\section*{Displacement correlations and Bragg peaks of harmonic crystals in one, two and three dimensions}

\subsection*{Premises and conventions}

The crystal is harmonic, in thermal equilibrium at temperature $T$, and $\beta=1/k_BT$. Its size is taken to infinity before the separation of the two cells that are compared. In one dimension the model is a chain of masses $M$ with spacing $a$ and nearest-neighbour springs $K$. In two and three dimensions it is an isotropic elastic medium with Lam\'e coefficients $\lambda,\mu$, both $\mu>0$ and $\lambda+2\mu>0$, with linear dispersion up to a cutoff wavevector $Q$. In two dimensions the sheet is flat and the displacement $\mathbf u$ lies in its plane. The logarithm is natural unless a base is written, and $\gamma_E$ is Euler's constant.

For a reciprocal lattice vector $\mathbf G$ the order parameter and its correlation function are
\begin{equation}
\rho_{\mathbf G}(\mathbf R)=e^{i\mathbf G\cdot\mathbf u(\mathbf R)},\qquad
C_{\mathbf G}(\mathbf R)=\langle\rho_{\mathbf G}(\mathbf R)\rho_{-\mathbf G}(0)\rangle .
\end{equation}

\subsection*{Thermal fluctuation of a mode}

The chain Hamiltonian is
\begin{equation}
H=\sum_l\left[\frac{p_l^2}{2M}+\frac K2(u_{l+1}-u_l)^2\right].
\end{equation}
With $N$ masses on a ring, write $u_l=N^{-1/2}\sum_qU_qe^{iqla}$ and the same for $p_l$. Since $|e^{iqa}-1|^2=4\sin^2(qa/2)$, the Hamiltonian separates:
\begin{equation}
H=\frac12\sum_q\left[\frac{P_qP_q^\dagger}{M}+M\omega_q^2U_qU_q^\dagger\right],\qquad
\omega_q=2\sqrt{\frac KM}\left|\sin\frac{qa}2\right| .
\end{equation}
For $q\neq0$ set
\begin{equation}
U_q=\sqrt{\frac{\hbar}{2M\omega_q}}\,(b_q+b_{-q}^\dagger),\qquad
P_q=-i\sqrt{\frac{\hbar M\omega_q}{2}}\,(b_q-b_{-q}^\dagger),
\end{equation}
with $[b_q,b_{q'}^\dagger]=\delta_{qq'}$. This reproduces the canonical commutators and gives $H=\sum_q\hbar\omega_q(b_q^\dagger b_q+\frac12)$, apart from the kinetic energy of the centre of mass. The Bose occupation $n_q=1/(e^{\beta\hbar\omega_q}-1)$ then yields
\begin{equation}
\langle U_qU_q^\dagger\rangle=\frac{\hbar}{2M\omega_q}(2n_q+1)
=\frac{\hbar}{2M\omega_q}\coth\frac{\beta\hbar\omega_q}2 .
\label{mode}
\end{equation}
The mode $q=0$ shifts all masses equally and drops out of $u_l-u_0$. Because $|e^{iqla}-1|^2=2(1-\cos qla)$, the limit $N\to\infty$ with $\theta=qa$ gives
\begin{equation}
\langle(u_l-u_0)^2\rangle=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,
\frac{\hbar}{M\omega}\coth\frac{\beta\hbar\omega}{2}\,(1-\cos l\theta).
\label{chain}
\end{equation}

\subsection*{From displacements to the order parameter}

The operator $X=\mathbf G\cdot[\mathbf u(\mathbf R)-\mathbf u(0)]$ is linear in the mode operators, so $e^{iX}$ factorises into one factor per oscillator. For one oscillator let $X=\alpha b^\dagger+\alpha^*b$ and $x=|\alpha|^2$. The Baker--Campbell--Hausdorff formula gives $e^{iX}=e^{-x/2}e^{i\alpha b^\dagger}e^{i\alpha^*b}$, hence
\begin{equation}
\langle n|e^{iX}|n\rangle=e^{-x/2}\sum_{k=0}^n\binom nk\frac{(-x)^k}{k!}=e^{-x/2}L_n(x),
\end{equation}
with $L_n$ the Laguerre polynomial. Weight this with $(1-z)z^n$, $z=e^{-\beta\hbar\omega}$, and use the generating function $\sum_nz^nL_n(x)=e^{-xz/(1-z)}/(1-z)$. The mean is $\exp[-x(\frac12+\bar n)]$ with $\bar n=z/(1-z)$. As $\langle X^2\rangle=x(2\bar n+1)$, the product over all oscillators is
\begin{equation}
C_{\mathbf G}(\mathbf R)=\exp\left\{-\tfrac12\left\langle\left(\mathbf G\cdot[\mathbf u(\mathbf R)-\mathbf u(0)]\right)^2\right\rangle\right\}.
\label{gauss}
\end{equation}

\subsection*{One dimension}

\paragraph{Classical chain.} Replacing $\coth y$ by $1/y$ in \eqref{chain} and setting $\theta=2x$ gives, for $l>0$,
\begin{equation}
\langle(u_l-u_0)^2\rangle_{\rm cl}=\frac{k_BT}{K}\,\frac1\pi\int_0^{\pi}\frac{\sin^2lx}{\sin^2x}\,dx .
\end{equation}
The ratio $\sin lx/\sin x$ is a sum of $l$ exponentials $e^{i(l-1-2j)x}$, $j=0,\dots,l-1$, which are orthogonal on $(0,\pi)$. The mean of its square is therefore $l$, and by symmetry in $l$
\begin{equation}
\langle(u_l-u_0)^2\rangle_{\rm cl}=\frac{k_BT}{K}|l| .
\label{cl1}
\end{equation}

\paragraph{Quantum chain at $T>0$.} The expansion $\coth y=1/y+\sum_{n\ge1}2y/(y^2+n^2\pi^2)$ implies $0\le\coth y-1/y\le y/3$ for $y>0$. The correction to the classical integrand in \eqref{chain} thus lies between zero and $(1-\cos l\theta)\hbar^2/(6Mk_BT)$. Since $1-\cos l\theta$ has mean 1 for $l\ne0$,
\begin{equation}
\frac{k_BT}{K}|l|\le\langle(u_l-u_0)^2\rangle\le\frac{k_BT}{K}|l|+\frac{\hbar^2}{6Mk_BT}.
\end{equation}
Linear growth with the classical slope holds at every $T>0$, and by \eqref{gauss} $C_G$ decays exponentially with $|l|$.

\paragraph{Chain at $T=0$.} Now $\coth\to1$, and \eqref{chain} becomes
\begin{equation}
\langle(u_l-u_0)^2\rangle_0=\frac{2\hbar}{\pi\sqrt{KM}}\int_0^{\pi/2}\frac{\sin^2lx}{\sin x}\,dx
=\frac{2\hbar}{\pi\sqrt{KM}}\sum_{k=1}^{l}\frac1{2k-1},
\end{equation}
because $\sin^2lx/\sin x=\sum_{k=1}^l\sin(2k-1)x$. The sum equals $H_{2l}-\frac12H_l$ with harmonic numbers $H_l=\ln l+\gamma_E+o(1)$, so
\begin{equation}
\langle(u_l-u_0)^2\rangle_0=\frac{\hbar}{\pi\sqrt{KM}}\left[\ln l+2\ln2+\gamma_E+o(1)\right].
\label{zero1}
\end{equation}
Zero-point motion alone makes $C_G$ fall as $l^{-\hbar G^2/(2\pi\sqrt{KM})}$.

\subsection*{Two dimensions}

\paragraph{Elastic modes.} With $u_{ij}=\frac12(\partial_iu_j+\partial_ju_i)$ and repeated indices summed, the elastic energy is
\begin{equation}
F=\int d^2r\left[\mu u_{ij}u_{ij}+\tfrac\lambda2u_{kk}^2\right]
=\frac12\sum_{\mathbf q}\left[\mu q^2|\mathbf u_{\mathbf q}|^2+(\lambda+\mu)|\mathbf q\cdot\mathbf u_{\mathbf q}|^2\right],
\end{equation}
where $\mathbf u(\mathbf r)=S^{-1/2}\sum_{\mathbf q}\mathbf u_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ and $S$ is the area. A longitudinal wave has stiffness $B_{\rm L}=\lambda+2\mu$ and a transverse wave $B_{\rm T}=\mu$. With mass $\rho$ per area, $\omega_s=c_sq$ and $c_s^2=B_s/\rho$. Equation \eqref{mode} applies to each polarisation with $M$ replaced by $\rho$.

Introduce the thermal length $\ell_s=\hbar c_s/k_BT$ and $y_s=\ell_sq/2$. Then $\hbar/(\rho\omega_s)=2k_BT\,y_s/(B_sq^2)$. Let $\varphi$ be the angle between $\mathbf q$ and $\mathbf R$, let $\langle\cdot\rangle_\varphi$ be the mean over it, and let $\Delta\mathbf u=\mathbf u(\mathbf R)-\mathbf u(0)$. For $T>0$,
\begin{equation}
\langle\Delta u_i\Delta u_j\rangle=\frac{k_BT}{\pi}\sum_s\frac1{B_s}
\left\langle e^s_ie^s_j\int_0^Q\frac{dq}{q}\,y_s\coth y_s\,[1-\cos(qR\cos\varphi)]\right\rangle_\varphi ,
\label{two}
\end{equation}
with polarisation vectors $\mathbf e^{\rm L}=\hat{\mathbf q}$ and $\mathbf e^{\rm T}\perp\hat{\mathbf q}$.

\paragraph{Radial integral.} Split $y_s\coth y_s=1+(y_s\coth y_s-1)$. The first part is a cosine integral,
\begin{equation}
\int_0^Q\frac{1-\cos(qR|\cos\varphi|)}{q}\,dq=\gamma_E+\ln(QR|\cos\varphi|)-\mathrm{Ci}(QR|\cos\varphi|).
\end{equation}
The angular mean of the Ci term vanishes as $R\to\infty$: Ci tends to zero at large argument, and its logarithmic singularity at zero is integrable. In the second part $(y_s\coth y_s-1)/q$ is continuous on $[0,Q]$, so its cosine term vanishes by the Riemann--Lebesgue lemma, and the rest is
\begin{equation}
\int_0^Q\left[\frac{\ell_s}2\coth\frac{\ell_sq}2-\frac1q\right]dq=\ln\frac{\sinh(Q\ell_s/2)}{Q\ell_s/2}.
\end{equation}
Both parts add up to $\Lambda_s+\ln(2|\cos\varphi|)$, with
\begin{equation}
\Lambda_s=\ln\frac R{\ell_s}+\gamma_E+\ln\sinh\frac{Q\ell_s}2 .
\label{Lam}
\end{equation}

\paragraph{Angular mean.} The Fourier series $\ln(2|\cos\varphi|)=\sum_{k\ge1}(-1)^{k+1}\cos(2k\varphi)/k$ has mean zero. Its mean with weight $\cos^2\varphi$ is $\frac14$, with weight $\sin^2\varphi$ it is $-\frac14$, and with weight $\sin\varphi\cos\varphi$ it is zero. Hence
\begin{equation}
\left\langle\hat q_i\hat q_j[\Lambda_{\rm L}+\ln(2|\cos\varphi|)]\right\rangle_\varphi
=\tfrac12\Lambda_{\rm L}\delta_{ij}+\tfrac12\left(\hat R_i\hat R_j-\tfrac12\delta_{ij}\right).
\end{equation}
For the transverse projector $\delta_{ij}-\hat q_i\hat q_j$ the last term changes sign. Up to terms that vanish as $R\to\infty$,
\begin{equation}
\langle\Delta u_i\Delta u_j\rangle=\frac{k_BT}{2\pi}\left[\left(\frac{\Lambda_{\rm L}}{B_{\rm L}}+\frac{\Lambda_{\rm T}}{B_{\rm T}}\right)\delta_{ij}
+\left(\frac1{B_{\rm L}}-\frac1{B_{\rm T}}\right)\left(\hat R_i\hat R_j-\tfrac12\delta_{ij}\right)\right].
\label{tensor}
\end{equation}
The trace removes the anisotropic term:
\begin{equation}
\langle|\Delta\mathbf u|^2\rangle=\frac{k_BT}\pi\left(\frac{\Lambda_{\rm L}}{\lambda+2\mu}+\frac{\Lambda_{\rm T}}\mu\right)
=\frac{k_BT}\pi\left(\frac1\mu+\frac1{\lambda+2\mu}\right)\ln R+\text{const}.
\label{msd}
\end{equation}
Planck's constant enters the additive constant but not the coefficient of the logarithm.

\paragraph{Algebraic order.} Let $\theta$ now be the angle between $\mathbf R$ and $\mathbf G$. Inserting \eqref{tensor} into \eqref{gauss} gives
\begin{equation}
C_{\mathbf G}=\exp\left\{-\frac{k_BTG^2}{4\pi}\left[\frac{\Lambda_{\rm L}}{B_{\rm L}}+\frac{\Lambda_{\rm T}}{B_{\rm T}}
+\left(\frac1{B_{\rm L}}-\frac1{B_{\rm T}}\right)\left(\cos^2\theta-\tfrac12\right)\right]\right\}.
\label{CG}
\end{equation}
The separation enters through $\ln R$ alone, so $C_{\mathbf G}\simeq g(\theta)(R/a)^{-\eta}$, where $a$ is the lattice parameter, $g(\theta)$ is independent of $R$, and
\begin{equation}
\eta=\frac{k_BTG^2}{4\pi}\left(\frac1\mu+\frac1{\lambda+2\mu}\right)
=\frac{k_BT\,G^2(3\mu+\lambda)}{4\pi\mu(2\mu+\lambda)} .
\label{eta}
\end{equation}

\paragraph{Shape of the peak.} Define the peak intensity at wavevector $\mathbf G+\mathbf k$ as the Fourier transform of the asymptotic $C_{\mathbf G}$ divided by the cell area $\Omega$, with a window $e^{-\epsilon R^2}$ and $\epsilon\to0$ at fixed $k>0$. Averaging over the direction of $\mathbf k$ turns $e^{-i\mathbf k\cdot\mathbf R}$ into the Bessel function $J_0(kR)$. Let $\bar g$ be the angular mean of $g$ and $\nu=1-\eta/2$, with $0<\eta<2$. Integrating the power series of $J_0$ term by term gives
\begin{equation}
\int_0^\infty R^{1-\eta}J_0(kR)e^{-\epsilon R^2}dR=\frac{\Gamma(\nu)}{2\epsilon^\nu}\,{}_1F_1\left(\nu;1;-\frac{k^2}{4\epsilon}\right).
\end{equation}
For $z\to\infty$, ${}_1F_1(\nu;1;-z)\to z^{-\nu}/\Gamma(1-\nu)$. The window then drops out:
\begin{equation}
\bar I_{\mathbf G}(k)=\frac{2\pi\bar g\,a^\eta}{\Omega}\,
\frac{2^{1-\eta}\,\Gamma(1-\eta/2)}{\Gamma(\eta/2)}\,k^{-(2-\eta)} .
\label{peak}
\end{equation}
A power-law singularity replaces the delta function of a crystal with long-range order.

\paragraph{Sheet at $T=0$.} With $\coth\to1$ the mode integral has no infrared singularity, and for $R\to\infty$
\begin{equation}
\langle|\Delta\mathbf u|^2\rangle_0=\sum_s\frac{\hbar}{2\pi\rho c_s}\int_0^Q[1-J_0(qR)]\,dq
\;\to\;\frac{\hbar Q}{2\pi\rho}\left(\frac1{c_{\rm L}}+\frac1{c_{\rm T}}\right).
\end{equation}
The displacement saturates, so $C_{\mathbf G}$ keeps a positive limit.

\subsection*{Three dimensions}

Here $\lambda$, $\mu$ and $\rho$ refer to unit volume, and there are one longitudinal and two transverse branches. The mean of $\cos(\mathbf q\cdot\mathbf R)$ over directions is $\sin(qR)/(qR)$. For $T>0$,
\begin{equation}
\langle|\Delta\mathbf u|^2\rangle=\frac{k_BT}{\pi^2}\sum_s\frac1{B_s}\int_0^Qdq\,y_s\coth y_s\left[1-\frac{\sin qR}{qR}\right].
\end{equation}
The first term in the bracket gives a finite constant $U_\infty$. In the second, $\int_0^Q\sin(qR)\,dq/q\to\pi/2$, while the part with $(y_s\coth y_s-1)/q$ vanishes by the Riemann--Lebesgue lemma. Therefore
\begin{equation}
\langle|\Delta\mathbf u|^2\rangle=U_\infty-\frac{k_BT}{2\pi R}\left(\frac2\mu+\frac1{\lambda+2\mu}\right)+o(1/R).
\label{three}
\end{equation}
The approach to saturation is as $1/R$. The limiting correlation tensor is isotropic, so $C_{\mathbf G}\to e^{-G^2U_\infty/6}>0$, which is long-range order with delta-function Bragg peaks.

The large-distance laws \eqref{cl1}, \eqref{msd} and \eqref{three} are plotted in the classical limit $Q\ell_s\to0$, each divided by its value at a reference separation $R_0$, with $QR_0=$ 10 held fixed in two and three dimensions. From $R_0$ to 100 $R_0$ the mean-square relative displacement grows in proportion to $R$ in one dimension and only by a factor of 3.1 in two, while in three dimensions it levels off.

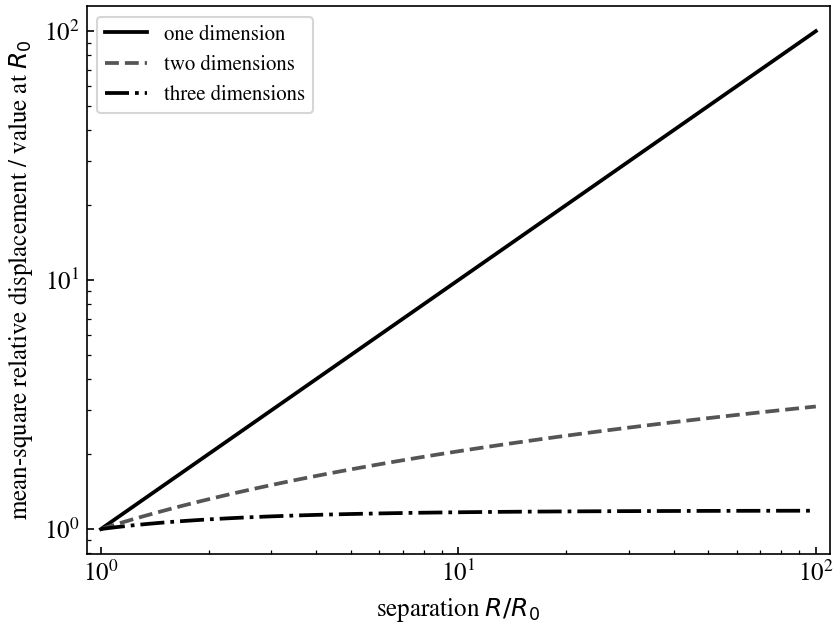

\subsection*{Illustration: in-plane modes of a graphene flake}

Consider a model of graphene at 300 K with assumed lattice parameter $a=$ 0.25 nm and assumed Lam\'e coefficients $\lambda=$ 50 N/m and $\mu=$ 150 N/m. The flake is a patch of diameter 10 $\mu$m in an unbounded flat sheet, and the two cells compared lie at its opposite ends. Each cell has area $\Omega=\sqrt3a^2/2$ and holds two carbon atoms of mass 12.011 amu, which move together in the acoustic modes. This gives $\rho=$ 7.37 × 10⁻⁷ kg/m$^2$, $c_{\rm L}=$ 2.18 × 10⁴ m/s and $c_{\rm T}=$ 1.43 × 10⁴ m/s.

One wavevector per cell and branch requires $\pi Q^2/(2\pi)^2=1/\Omega$, so $Q=\sqrt{4\pi/\Omega}=$ 15.2 nm$^{-1}$. The thermal lengths are $\ell_{\rm L}=$ 0.555 nm and $\ell_{\rm T}=$ 0.363 nm. Equation \eqref{Lam} then yields $\Lambda_{\rm L}=$ 13.9 and $\Lambda_{\rm T}=$ 12.9. From \eqref{msd} the root-mean-square relative displacement is
\[
\langle|\Delta\mathbf u|^2\rangle^{1/2}=\text{0.0129 nm},
\]
less than a tenth of the lattice parameter.

The shortest reciprocal lattice vectors have length $G=4\pi/(\sqrt3a)=$ 29.0 nm$^{-1}$, and \eqref{eta} gives $\eta=$ 0.00264. For $\mathbf R$ at an angle $\theta=\pi/4$ to $\mathbf G$ the anisotropic term in \eqref{CG} is zero, and across the flake $C_{\mathbf G}=$ 0.966. Along this direction $C_{\mathbf G}$ falls to $1/e$ at a separation $R_e$ that follows from the power law,
\[
\log_{10}\frac{R_e}{D}=\frac{1+\ln C_{\mathbf G}(D)}{\eta\ln10}=\text{159},
\]
where $D$ is the flake diameter. The order of the model sheet is algebraic, yet over the flake its correlation function loses less than a tenth of its value at zero separation.